Dear colleague,

Your nickel film sits on an alumina gate oxide, with sulfur at the interface. Suppose you change one condition of the sulfur at a time. Does the work of separation rise or fall, and by how much? I derive the rule first, then predict seven changes by reasoning, and then calculate them.

\section*{The rule and its conventions}

Let $W$ be the reversible work per area that turns the interface into a free nickel surface and a free alumina surface. Let $C$ be the number of sulfur atoms per area of interface. The index $b$ marks the interface and $s$ the free nickel surface. The standard free energy of segregation $g_i$ is the free energy per atom for moving sulfur from its standard state, infinitely dilute solution in bulk nickel, to a site at $i$. It excludes the configurational entropy of the sites. A negative $g_i$ therefore means binding, and ``deeper'' below means more negative.

The model has these premises. The interface and the nickel surface offer the same density $N$ of equivalent sites. Sulfur atoms do not interact except that each site holds at most one. After separation all the sulfur is on the nickel face. With $\theta=C/N$, the chemical potential of sulfur at $i$ is
\begin{equation}
\mu_i(C)=g_i+k_BT\ln\frac{\theta}{1-\theta}.
\label{mu}
\end{equation}
Integrating it over the coverage, from the clean free energy $\gamma_i$ upward, gives the free energy per area
\begin{equation}
f_i(C)=\gamma_i+Cg_i+Nk_BT\,S(\theta),\qquad
S(\theta)=\theta\ln\theta+(1-\theta)\ln(1-\theta).
\label{f}
\end{equation}
Let $\gamma_o$ be the free energy of the clean alumina surface. Separation at fixed coverage costs $W=f_s(C)+\gamma_o-f_b(C)$. The two entropy terms are equal and cancel. With $W_0=\gamma_s+\gamma_o-\gamma_b$ for the clean interface,
\begin{equation}
W=W_0-C\,(g_b-g_s)=W_0-C\Delta,\qquad \Delta=g_b-g_s.
\label{rw}
\end{equation}
This is the Rice--Wang result for fixed coverage. If sulfur is bound more deeply at the free surface than at the interface, $\Delta$ is positive and sulfur lowers $W$. If the order is reversed, sulfur raises $W$.

\section*{The starting state}

I take a coverage fraction $\theta=0.1$ and these assumed model parameters: $N=10$ sites per nm$^2$, $W_0=1.2$ J/m$^2$, $g_b=-1.0$ eV and $g_s=-1.6$ eV. I also assume that $W_0$, $g_b$ and $g_s$ do not depend on temperature. Then $\Delta=0.600$ eV, and equation (\ref{rw}) gives a loss $C\Delta$ of 0.0961 J/m$^2$ and $W=1.10$ J/m$^2$. These are results of the model.

The coverage is set in an anneal at $T_a=1000$ K, in contact with a large reservoir of sulfur dissolved in the nickel. The solution is dilute, so the activity $a$ equals the atom fraction of sulfur and $\mu=k_BT_a\ln a$. Equating this to $\mu_b$ gives
\begin{equation}
\frac{\theta}{1-\theta}=z,\qquad z=a\,e^{-g_b/k_BT_a}.
\label{mclean}
\end{equation}
The sample is then cooled with its interfacial coverage frozen, and separated at $T=300$ K.

\section*{A thickness that registers the change}

To turn $W$ into a length, let the film be a (001) crystal under equal tensile strain $\epsilon$ along [100] and [010]. Its top face is free of stress, the substrate is rigid, and the response is linear. I use bulk elastic constants of nickel at room temperature, $C_{11}=248.1$ GPa and $C_{12}=154.9$ GPa (compiled values listed by D. N. Blaschke). Setting the stress normal to the film to zero gives the in-plane stiffnesses
\begin{equation}
Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad
Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},
\label{q}
\end{equation}
and the film stress $\sigma=(Q_{11}+Q_{12})\epsilon$.

Let a long straight debond front run along [010]. Behind it the film relaxes fully along [100] and keeps its strain along [010]. The energy released per volume is the work of the stress along [100] between the relaxed strain and $\epsilon$:
\begin{equation}
u=\int_{-Q_{12}\epsilon/Q_{11}}^{\epsilon}(Q_{11}x+Q_{12}\epsilon)\,dx
=\frac{\sigma^2}{2Q_{11}}.
\label{u}
\end{equation}
A film of thickness $h$ releases $hu$ per area. If the debond dissipates nothing beyond $W$, Griffith's energy balance gives the threshold thickness
\begin{equation}
h_c=\frac{W}{u}.
\label{hc}
\end{equation}
For an assumed strain of 0.5\,\%, the stress is 1.05 GPa and the starting threshold is $h_c=304$ nm. A thicker film can debond. Since $u$ contains no property of the sulfur, $h_c$ changes by the same fraction as $W$.

\section*{The seven changes, by reasoning}

Each change starts again from the starting state. Everything not named stays as it was, including $W_0$.

\textbf{1. The coverage is doubled.} Each atom brings the same loss $\Delta$, so the total loss doubles. $W$ falls by one further portion $C\Delta$.

\textbf{2. The free nickel surface binds sulfur more deeply, by $\delta$.} The separated state becomes cheaper, and the joined state is untouched. $W$ falls by $C\delta$. Repeating the anneal would alter nothing, because equation (\ref{mclean}) contains $g_b$ and no $g_s$.

\textbf{3. The interface binds sulfur more deeply, by $\delta$, at the same coverage.} Now the joined state becomes cheaper, and $W$ rises by $C\delta$. The shift has the size of change 2 and the opposite sign. If both sites deepen equally, $W$ stays put.

\textbf{4. The interface binds more deeply by $\delta$, and the anneal is repeated.} Two effects compete. Each atom costs less cohesion, as in change 3, but more atoms arrive. From equations (\ref{rw}) and (\ref{mclean}), at fixed activity,
\begin{equation}
\frac{dW}{dg_b}=-N\theta\left[1-\frac{(1-\theta)\Delta}{k_BT_a}\right].
\label{slope}
\end{equation}
The first term is the gain per atom and the second is the arrival of atoms. When $(1-\theta)\Delta$ exceeds $k_BT_a$, the slope is positive, so a deeper $g_b$ lowers $W$. The ratio $(1-\theta)\Delta/k_BT_a$ is 6.27 at the start. Deepening $g_b$ raises $\theta$ and reduces $\Delta$, so the ratio falls along the way. For the shift $\delta=0.1$ eV used below it ends at 4.28, still above one. Hence $W$ falls throughout, and the sign of change 3 is reversed.

\textbf{5. The anneal is hotter, at the same sulfur fraction in the nickel.} Since $g_b$ is negative, heating reduces $z$ in equation (\ref{mclean}). Fewer atoms are frozen in, so $W$ rises. The loss shrinks in proportion to the coverage, and the rise cannot exceed the original loss $C\Delta$.

\textbf{6. The alumina face can also take sulfur.} Let it offer $N$ sites per area with the same $g_s$ as the nickel face, and let the sulfur equilibrate over both faces during separation. The binding energy is unchanged, but the atoms have twice as many sites. Their free energy falls and so does $W$. At small coverage, doubling the sites gives each atom an extra entropy $k_B\ln2$, so the fall is $Ck_BT\ln2$ to leading order in $C$.

\textbf{7. The separation is slow and takes place at $T_a$, in contact with the reservoir.} The sulfur potential $\mu$ is now fixed in place of the coverage, and the new nickel surface can take up further atoms. The alumina face again takes none. The relevant free energy per area is
\begin{equation}
\omega_i(\mu)=\min_C\,[f_i(C)-\mu C].
\label{omega}
\end{equation}
At the interface the minimum lies at the starting coverage $C$. At the surface this same $C$ is a trial value, so $\omega_s\le f_s(C)-\mu C$. Subtracting $\omega_b=f_b(C)-\mu C$ and adding $\gamma_o$ gives
\begin{equation}
W_\mu=\omega_s+\gamma_o-\omega_b\le W.
\label{ineq}
\end{equation}
Slow separation with a supply therefore cannot cost more than separation at fixed coverage. The loss $W_0-W_\mu$ is at least $C\Delta$. It also has a ceiling: if $\Delta>0$, it stays below $N\Delta$, as the closed form below shows.

\section*{The seven changes, by calculation}

\textbf{Changes 1 to 3.} Equation (\ref{rw}) gives
\begin{equation}
\delta W_1=-C\Delta,\qquad \delta W_2=-C\delta,\qquad \delta W_3=+C\delta.
\label{d123}
\end{equation}
The first equals $-0.0961$ J/m$^2$. With $\delta=0.1$ eV, the other two have the magnitude 0.0160 J/m$^2$.

\textbf{Change 4.} Let $z_0=\theta/(1-\theta)$ belong to the starting state. The repeated anneal gives
\begin{equation}
z_4=z_0e^{\delta/k_BT_a},\qquad \theta_4=\frac{z_4}{1+z_4},\qquad
W_4=W_0-N\theta_4(\Delta-\delta).
\label{d4}
\end{equation}
The coverage fraction becomes 0.262. The loss per atom drops to 0.500 eV, but the total loss grows to 0.210 J/m$^2$. Thus $W$ changes by $-0.114$ J/m$^2$, with the sign found from the slope.

The work of separation $W$ is plotted against the deepening $\delta$ of the interface binding, at fixed coverage and after a new anneal at 1000 K with unchanged sulfur activity; $g_s=-1.6$ eV, $N=10$ sites per nm$^2$ and $W_0=1.2$ J/m$^2$ are held in both cases, and the fixed coverage fraction is 0.1. At fixed coverage $W$ rises steadily, whereas with the new anneal it first falls, passes through a minimum where the current values satisfy $(1-\theta)\Delta=k_BT_a$, and then rises. The two curves meet again at $W_0$, where the interface binds sulfur as deeply as the free surface.

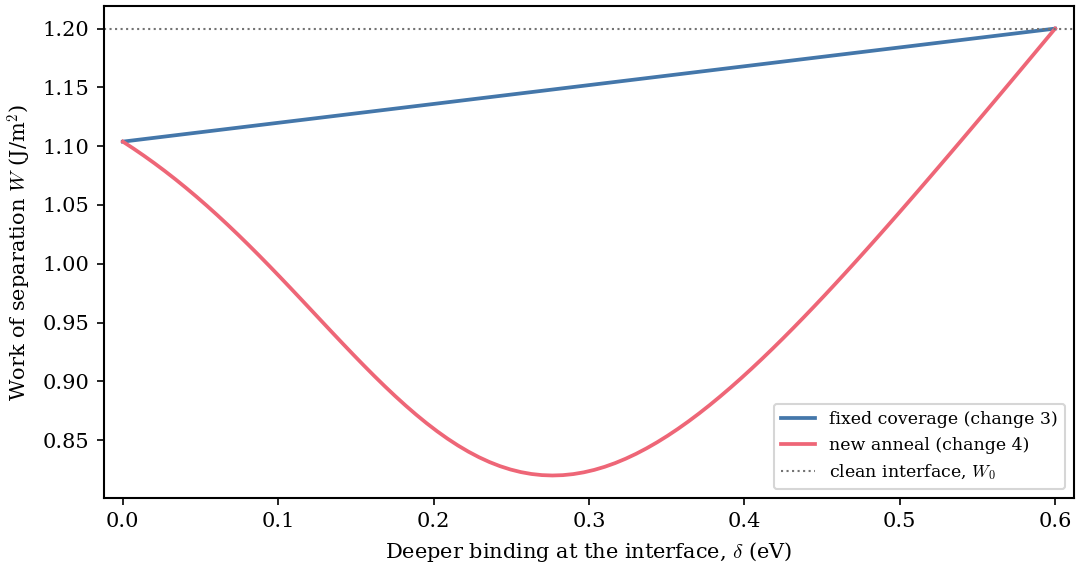

\textbf{Change 5.} Raise the anneal temperature to $T_h=1100$ K at fixed $a$. Then
\begin{equation}
z_5=z_0\exp\left[-\frac{g_b}{k_B}\left(\frac1{T_h}-\frac1{T_a}\right)\right],
\qquad \theta_5=\frac{z_5}{1+z_5}.
\label{d5}
\end{equation}
The coverage fraction falls to 0.0372, and equation (\ref{rw}) gives a rise of 0.0603 J/m$^2$.

\textbf{Change 6.} The function $S$ is convex, so equal faces share the sulfur equally, with a fraction $\theta/2$ on each. The change is
\begin{equation}
\delta W_6=Nk_BT\left[2S(\theta/2)-S(\theta)\right],
\label{d6}
\end{equation}
which tends to $-Ck_BT\ln2$ as $C\to0$. At the separation temperature it is $-0.00298$ J/m$^2$, and the leading term alone gives $-0.00287$ J/m$^2$.

\textbf{Change 7.} Inserting equation (\ref{f}) in equation (\ref{omega}) and minimising gives
\begin{equation}
\omega_i=\gamma_i-Nk_BT_a\ln\left[1+e^{(\mu-g_i)/k_BT_a}\right].
\label{closed}
\end{equation}
The exponential equals $z_0$ at the interface and $z_0e^{\Delta/k_BT_a}$ at the surface. Therefore
\begin{equation}
W_\mu=W_0-Nk_BT_a\ln\frac{1+z_0e^{\Delta/k_BT_a}}{1+z_0}.
\label{d7}
\end{equation}
For positive $\Delta$ the fraction is smaller than $e^{\Delta/k_BT_a}$, which proves the ceiling $N\Delta$. Here the loss is 0.645 J/m$^2$, between the floor of 0.0961 J/m$^2$ and the ceiling of 0.961 J/m$^2$. The nickel surface fills to a fraction 0.992, although the interface ahead of the debond keeps its fraction 0.1.

The table collects the results. The thresholds use the room-temperature elastic constants, so change 7, which takes place at $T_a$, has no entry in the last column.

\begin{center}
\begin{tabular}{lccc}
Change & $\delta W$ (J/m$^2$) & $W$ (J/m$^2$) & $h_c$ (nm)\\
\hline
1. Coverage doubled & $-0.0961$ & 1.01 & 278\\
2. Surface binds more deeply & $-0.0160$ & 1.09 & 300\\
3. Interface binds more deeply, fixed $C$ & $0.0160$ & 1.12 & 309\\
4. Interface binds more deeply, new anneal & $-0.114$ & 0.990 & 273\\
5. Hotter anneal & $0.0603$ & 1.16 & 321\\
6. Alumina face takes sulfur & $-0.00298$ & 1.10 & 304\\
7. Slow separation with supply & $-0.548$ & 0.555 & --
\end{tabular}
\end{center}

Changes 3 and 4 show what must be recorded with a sample. The same deeper binding at the interface strengthens it when the number of sulfur atoms is held, and weakens it here when the anneal resets that number. Changes 1 and 7 separate two further questions: how much sulfur was present before separation, and how much could arrive during it. In this model the second has the largest effect of the seven, and the additional sites on the alumina face have the smallest.